Likelihood maximisation for the reaction coordinate

1. Premises

A system passes between a reactant state A and a product state B. The committor p_B(q) is the probability that a trajectory started at q reaches B before A, and a reaction coordinate is a single function r(q) that determines p_B. We derive the form of p_B on a parabolic barrier, obtain r from the outcomes of trial trajectories, and construct a test of whether a variable belongs in r. Throughout, β is the inverse thermal energy, logarithms are natural, erf z = (2/√π) ∫₀^z exp(−t²) dt and erfc z = 1 − erf z. There are four premises.

(i) The collective variables q = (q_1, …, q_M) obey the overdamped Langevin equation

dq = −βD∇F dt + dη.   (1)

Here F is the free energy and D is a constant, symmetric, positive definite diffusion matrix. The increments dη are Gaussian and independent at different times, with zero mean and covariance 2D dt.

(ii) The free energy is quadratic about a saddle point q‡,

F = F‡ + ½ (q − q‡)·H(q − q‡),   (2)

where the symmetric matrix H has one negative eigenvalue and M − 1 positive ones.

(iii) A and B are absorbing regions on opposite sides of the saddle. Their boundaries, specified below, are taken to infinite distance.

(iv) The data consist of N shots. Shot i starts at a point q⁽ⁱ⁾ drawn independently from a fixed density ρ(q) with finite moments and a non-singular covariance matrix. It runs with its own noise and gives one outcome, y_i = 1 for B or y_i = 0 for A.

2. The committor in one dimension

Let F = F‡ − ½ k_b x² with k_b > 0, and let A be x ≤ −b and B be x ≥ b. By (1), the displacement in a time dt has mean βD k_b x dt and variance 2D dt. The process is Markovian, so the committor at x equals the average of the committor over the points reached after dt. Expanding p_B(x + dx) to second order in dx and setting the terms of order dt to zero gives

D p_B″ + βD k_b x p_B′ = 0,   p_B(−b) = 0,   p_B(b) = 1.   (3)

One integration gives p_B′ ∝ exp(−κ²x²) with κ = √(βk_b/2). A second integration, with the boundary values, gives

p_B(x) = [erf(κx) + erf(κb)]/[2 erf(κb)].   (4)

This differs from ½[1 + erf(κx)] by erf(κx) erfc(κb)/[2 erf(κb)], whose magnitude is at most ½ erfc(κb) for |x| ≤ b. In the limit b → ∞ of premise (iii), therefore,

p_B(x) = ½ erfc(−x √(βk_b/2)).   (5)

We define the function

P(r) = ½ erfc(−r),   (6)

so that p_B = P(κx). It increases strictly from 0 to 1 and satisfies

P′ = exp(−r²)/√π,   P″ = −2rP′,   1 − P(r) = P(−r).   (7)

3. The committor in many dimensions

We seek a linear combination r = a·(q − q‡) whose motion is independent of the remaining variables. Since D and H are symmetric, (1) and (2) give

dr = −(βHDa)·(q − q‡) dt + a·dη.   (8)

The drift is a function of r alone if a is an eigenvector of βHD. This matrix is similar to the symmetric matrix βD^(1/2) H D^(1/2), which by Sylvester's law of inertia has as many negative eigenvalues as H, namely one. Call that eigenvalue −λ and its eigenvector a*, and fix the length of a* by

βHDa* = −λa*,   a*·Da* = λ/2.   (9)

With a = a*, the drift in (8) is λr dt and the noise has variance 2a*·Da* dt = λ dt. The variable κx of Section 2 has drift βD k_b (κx) dt and noise variance 2Dκ² dt = βD k_b dt. The two processes are therefore the same, with λ in place of βD k_b.

We take the boundaries of A and B to be planes of constant r, and choose the sign of a* so that B lies at positive r. The result (5) then carries over:

p_B(q) = P(r*),   r* = a_0* + Σ_j a_j* q_j,   a_0* = −a*·q‡.   (10)

The surfaces of constant committor are parallel planes with normal a*. By (9), their orientation depends on D as well as on H.

4. The likelihood and its maximum

Suppose now that H, D and q‡ are unknown and that the shots are the available information. Equation (10) prescribes the trial form

r = a_0 + Σ_j a_j q_j = θ·φ,   (11)

where θ = (a_0, a_1, …) holds the coefficients and φ = (1, q_1, …). A model is a choice of the variables kept in the sum, and d denotes its number of coefficients, a_0 included.

Write r_i for the value of r at the start of shot i, and P_i = P(r_i). The model assigns probability P_i to outcome B and 1 − P_i to outcome A. The shots are independent, so the likelihood L of the outcomes is the product of these probabilities, and

ln L = Σ_B ln P(r_i) + Σ_A ln[1 − P(r_i)],   (12)

where the sums run over the shots ending in B and in A. The probability of the starting points themselves is a factor that does not contain θ, so it has no effect on the maximisation.

Each term of (12) can be written y_i ln P_i + (1 − y_i) ln(1 − P_i). Differentiation gives the gradient

U = ∂ ln L/∂θ = Σ_i (y_i − P_i) P_i′ φ_i/[P_i(1 − P_i)].   (13)

The estimate θ̂ is the solution of U = 0. To show that it is unique, we use (7) to obtain

(ln P)″ = −P′G/P²,   G = 2rP + P′.   (14)

The function G tends to zero as r → −∞, and G′ = 2P + 2rP′ + P″ = 2P is positive. Hence G > 0, and ln P is strictly concave. So is ln(1 − P), which equals ln P(−r).

Suppose that the outcomes overlap, meaning that no non-zero θ gives r_i ≥ 0 for all B shots and r_i ≤ 0 for all A shots. The vectors φ_i then span the d-dimensional space, since otherwise some non-zero θ would make every r_i vanish. The Hessian of ln L is a sum of the matrices φ_i φ_iᵀ with negative weights, and is thus negative definite. Moreover, along any ray from θ = 0 at least one term of (12) tends to −∞, while no term is positive. For overlapping outcomes ln L therefore has a single stationary point, which is its global maximum.

5. The maximum recovers the coordinate

Let ⟨…⟩ denote an average over ρ, and abbreviate the true committor as p. Since y has mean p at a given q, the law of large numbers gives

ln L/N → ℓ(θ) = ⟨p ln P + (1 − p) ln(1 − P)⟩ = −⟨s(p)⟩ − ⟨K⟩,   (15)

where

s(p) = −p ln p − (1 − p) ln(1 − p),
K = p ln(p/P) + (1 − p) ln[(1 − p)/(1 − P)].   (16)

The term ⟨s(p)⟩ does not depend on θ. Applying the inequality ln z ≤ z − 1 to both logarithms in −K gives

−K ≤ (P − p) + (p − P) = 0,

with equality when P = p and strict inequality otherwise.

Consider a model that contains every variable with a_j* ≠ 0. It attains ⟨K⟩ = 0 at θ = θ*. Any other θ makes r differ from r* with non-zero probability, because the covariance of ρ is non-singular, and so gives ⟨K⟩ > 0, because P is strictly increasing. Thus θ* is the unique maximum of ℓ. When concave functions converge pointwise to a function with a unique maximum, their maximisers converge to it, so θ̂ → θ* in probability. This holds for any ρ allowed by (iv). The maximisation fixes the direction, the origin and the scale of r together.

The statistical error follows from (13). At θ*, each y_i − P_i has mean zero and variance P_i(1 − P_i). The gradient U thus has mean zero and covariance NJ, where

J = ⟨w(r*) φφᵀ⟩,   w(r) = P′²/[P(1 − P)].   (17)

On differentiating (13) once more, the terms that retain the factor y_i − P_i average to zero, and the others give the mean Hessian −NJ. Expanding the condition U(θ̂) = 0 about θ* gives θ̂ − θ* = (NJ)⁻¹U(θ*) to leading order. By the central limit theorem θ̂ is then asymptotically normal, with

Cov(θ̂) = (NJ)⁻¹(NJ)(NJ)⁻¹ = J⁻¹/N.   (18)

6. When an added variable is significant

Adding a variable cannot lower the maximum likelihood L̂, because the larger model contains the smaller one as the case of a zero coefficient. The rise Δ in ln L̂ must therefore be compared with a positive threshold.

Give each model a prior density f(θ) that is bounded, continuous, positive and independent of N. The probability of the outcomes under that model is Z = ∫ L(θ) f(θ) dθ. Denote the Hessian of ln L at its maximum by −NĴ, where Ĵ tends to a positive definite matrix by the law of large numbers and Section 4. Near the maximum,

ln L = ln L̂ − ½ N (θ − θ̂)·Ĵ(θ − θ̂).   (19)

The peak has a width proportional to N^(−1/2) in each of d directions. For large N, Laplace's method replaces f by f(θ̂) and leaves a Gaussian integral:

Z = L̂ f(θ̂) (2π/N)^(d/2) (det Ĵ)^(−1/2).

Taking the logarithm separates the dependence on N:

ln Z = ln L̂ − (d/2) ln N + C,
C = ln f(θ̂) + (d/2) ln 2π − ½ ln det Ĵ.   (20)

The term C has a finite limit as N → ∞. For two models of equal prior probability that differ by one variable, Bayes' theorem gives the logarithm of the posterior odds in favour of the larger as Δ − ½ ln N, plus the difference of their terms C. Keeping the terms that can grow with N, we call the added variable significant if

Δ > ½ ln N.   (21)

This is the Bayesian information criterion for one added coefficient. We now find how it treats a superfluous variable and a necessary one.

Suppose first that the smaller model already contains r*, so that the added variable q_k has a_k* = 0. The smaller model's maximum is the maximum of (19) under the constraint a_k = 0, with Ĵ → J. A Lagrange multiplier shows that θ − θ̂ is then column k of J⁻¹ multiplied by −â_k/(J⁻¹)_kk. Substitution in (19) gives

Δ = N â_k²/[2(J⁻¹)_kk] = ξ²/2,   (22)

where ξ is â_k divided by its standard error. By (18), ξ is a standard normal variable in the large-sample limit. In that limit Δ has mean ½, and (21) accepts the superfluous variable when |ξ| > √(ln N), which has probability

ε = erfc(√(½ ln N)).   (23)

This probability tends to zero as N grows.

Suppose instead that the larger model contains r* and that a_k* ≠ 0. By (15), Δ/N tends to the difference g between the maxima of ℓ for the two models. This difference is the minimum of ⟨K⟩ over the smaller model, which is positive. Since Ng outgrows ½ ln N, the necessary variable is accepted with a probability that tends to one.

7. Gaussian shooting points

The gain g reduces to one-dimensional integrals when the shooting points are Gaussian. Put the origin at the saddle, so that a_0* = 0, and let the q_j be dimensionless, independent standard normal variables under ρ. For a given model write r* = u + v, where u contains the retained variables and v the omitted ones. Then v is normal and independent of u, with variance τ² equal to the sum of a_j*² over the omitted variables.

By (7), P(r) is the probability that a normal variable ζ of zero mean and variance ½ is less than r. The average of P(u + v) over v is thus the probability that ζ − v < u. Since ζ − v is normal with variance ½ + τ²,

⟨P(u + v)⟩_v = P(u/√(1 + 2τ²)).   (24)

The function ℓ is linear in p, and the trial function P does not depend on the omitted variables. We may therefore replace p in (15) by the average (24). That average has the trial form, so the argument of Section 5 places the maximum at a_0 = 0 and, for the retained variables,

a_j = a_j*/√(1 + 2τ²).   (25)

Omitting a necessary variable shrinks the remaining coefficients by a common factor. The fitted r is normal with variance σ² = Σ_j a_j², summed over the retained variables, and the maximum of ℓ is −S(σ), where

S(σ) = ∫ s(P(σz)) n(z) dz,   n(z) = exp(−z²/2)/√(2π).   (26)

The integral runs over the real line. The gain per shot is the value of S for the smaller model minus its value for the larger.

For a model that contains r*, we have σ = |a*| and r* = σz, where z = e·q and e = a*/σ. Define

w_0 = ∫ w(σz) n(z) dz,   w_2 = ∫ z² w(σz) n(z) dz.

The components of q perpendicular to e are independent of z, and w is even. Hence J_00 = w_0, the elements J_0j vanish, and the remaining block of J is w_0(I − eeᵀ) + w_2 eeᵀ, with I the unit matrix. Inverting this block on each of its two subspaces, (18) gives

Var(â_j) = [(1 − e_j²)/w_0 + e_j²/w_2]/N.   (27)

The gradient of the ratio a_2/a_1 with respect to the coefficients is perpendicular to e and has length (a_1*² + a_2*²)^(1/2)/a_1*². The standard error of the ratio is this length divided by √(Nw_0).

8. Illustration: polymorph order parameters for a molybdenum nucleus

Consider a model of a crystal nucleus in undercooled liquid Mo with three dimensionless variables, each measured from the saddle. The variable q_1 is the scaled size of the nucleus, q_2 measures its bcc content relative to its close-packed content, and q_3 distinguishes fcc from hcp order in the close-packed part. State A is the melt and state B is the growing crystal. We take

β(F − F‡) = −½ h_1 q_1² − c q_1 q_2 + ½ h_2 q_2² + ½ h_3 q_3²,
D = D_0 diag(1, γ, γ).

The assumed parameters are h_1 = 1, h_2 = 2, h_3 = 3, c = 1 and γ = 0.25, so the results belong to the model and are not properties of Mo. A positive c means that bcc order increases the driving force for growth, and γ < 1 means that the structure diffuses more slowly than the size.

The variable q_3 is uncoupled and stable, so a_3* = 0. With Λ = λ/D_0 and ν = a_2*/a_1*, the first two rows of (9) read

h_1 + γcν = Λ,   c − γh_2 ν = Λν.

Eliminating ν gives (Λ − h_1)(Λ + γh_2) = γc². Its positive root and the normalisation in (9) yield

Λ = ½{h_1 − γh_2 + √[(h_1 + γh_2)² + 4γc²]} = 1.15,
ν = (Λ − h_1)/(γc) = 0.606,
a_1* = √[Λ/(2(1 + γν²))] = 0.726,
a_2* = νa_1* = 0.440.

Take N = 500 shots from the Gaussian density of Section 7. The threshold (21) is then ½ ln N = 3.11. Equations (25) and (26) give the following large-sample coefficients and the leading term NS of −ln L̂.

Constant alone: r = 0, NS = 346.6.
Model with q_2: r = 0.307 q_2, NS = 320.0.
Model with q_1: r = 0.617 q_1, NS = 265.8.
Model with q_1 and q_2: r = 0.726 q_1 + 0.440 q_2, NS = 227.1.
Model with all three: the same r and the same NS as with q_1 and q_2.

The size q_1 is the best single variable, and it raises ln L̂ above that of the constant model by Ng = 80.8. Used alone, it assigns the committor ½ to every nucleus with q_1 = 0. By (10), the committor of such a nucleus is 0.733 at q_2 = 1 and 0.267 at q_2 = −1.

Omitting q_2 replaces the committor by its average over that variable, as in (24). The figure shows the committor (10) against q_1 at q_2 = 1, 0 and −1 for the assumed parameters, together with the single curve of the model with q_1 alone. That model misses the shift of the committor to smaller sizes as the bcc content rises, and it is flatter than the exact curve at q_2 = 0 because, by (25), its coefficient shrinks from 0.726 to 0.617.

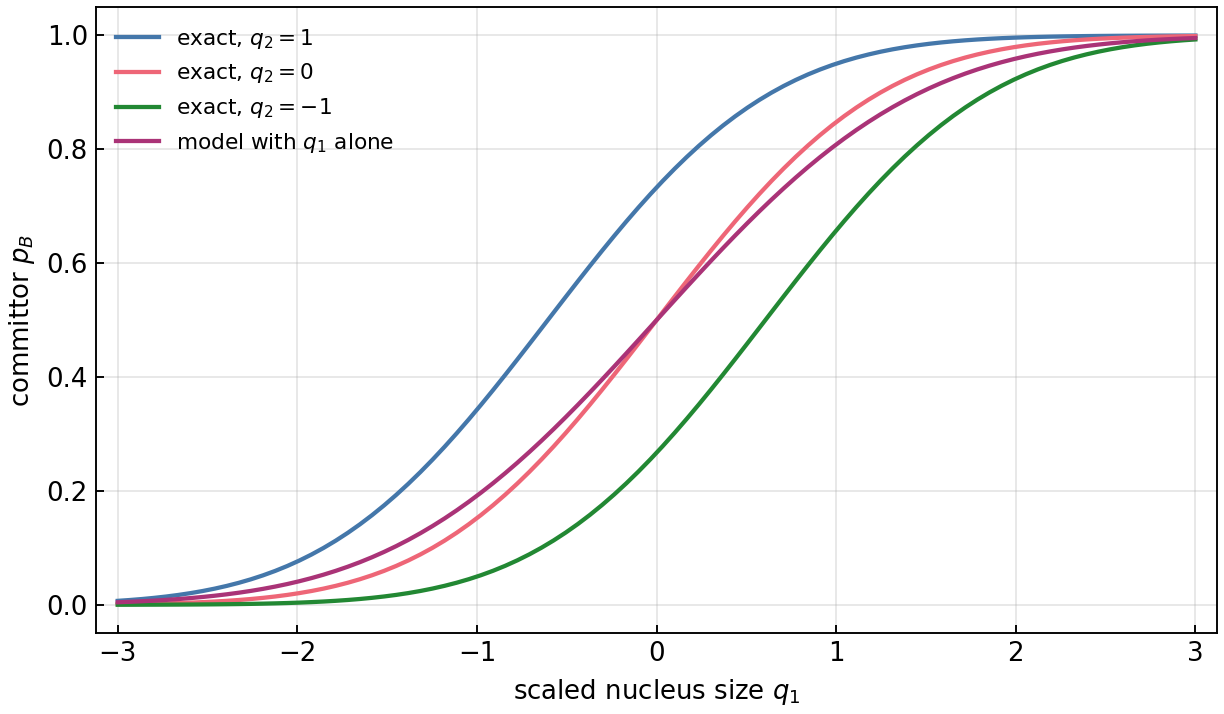

Adding the bcc order parameter q_2 gains g = 0.0774 per shot, or Ng = 38.7 in all, which exceeds the threshold. Adding q_3 after that gives g = 0. The remaining rise is the sampling fluctuation (22), whose mean ½ is below the threshold, and by (23) q_3 is accepted with probability 0.013.

For the model with q_1 and q_2, the integrals are w_0 = 0.880 and w_2 = 0.412. Equation (27) gives standard errors of 0.065 for a_1 and 0.054 for a_2, and the ratio a_2/a_1 = 0.606 has a standard error of 0.077. The direction of negative curvature of F, obtained by putting γ = 1 in the formulas for Λ and ν, has the ratio 0.303. The two ratios differ by more than three standard errors, so this number of shots distinguishes the reaction coordinate of the model,

r = 0.726 q_1 + 0.440 q_2,   p_B = ½ erfc(−r),

from the direction of negative curvature of its free energy.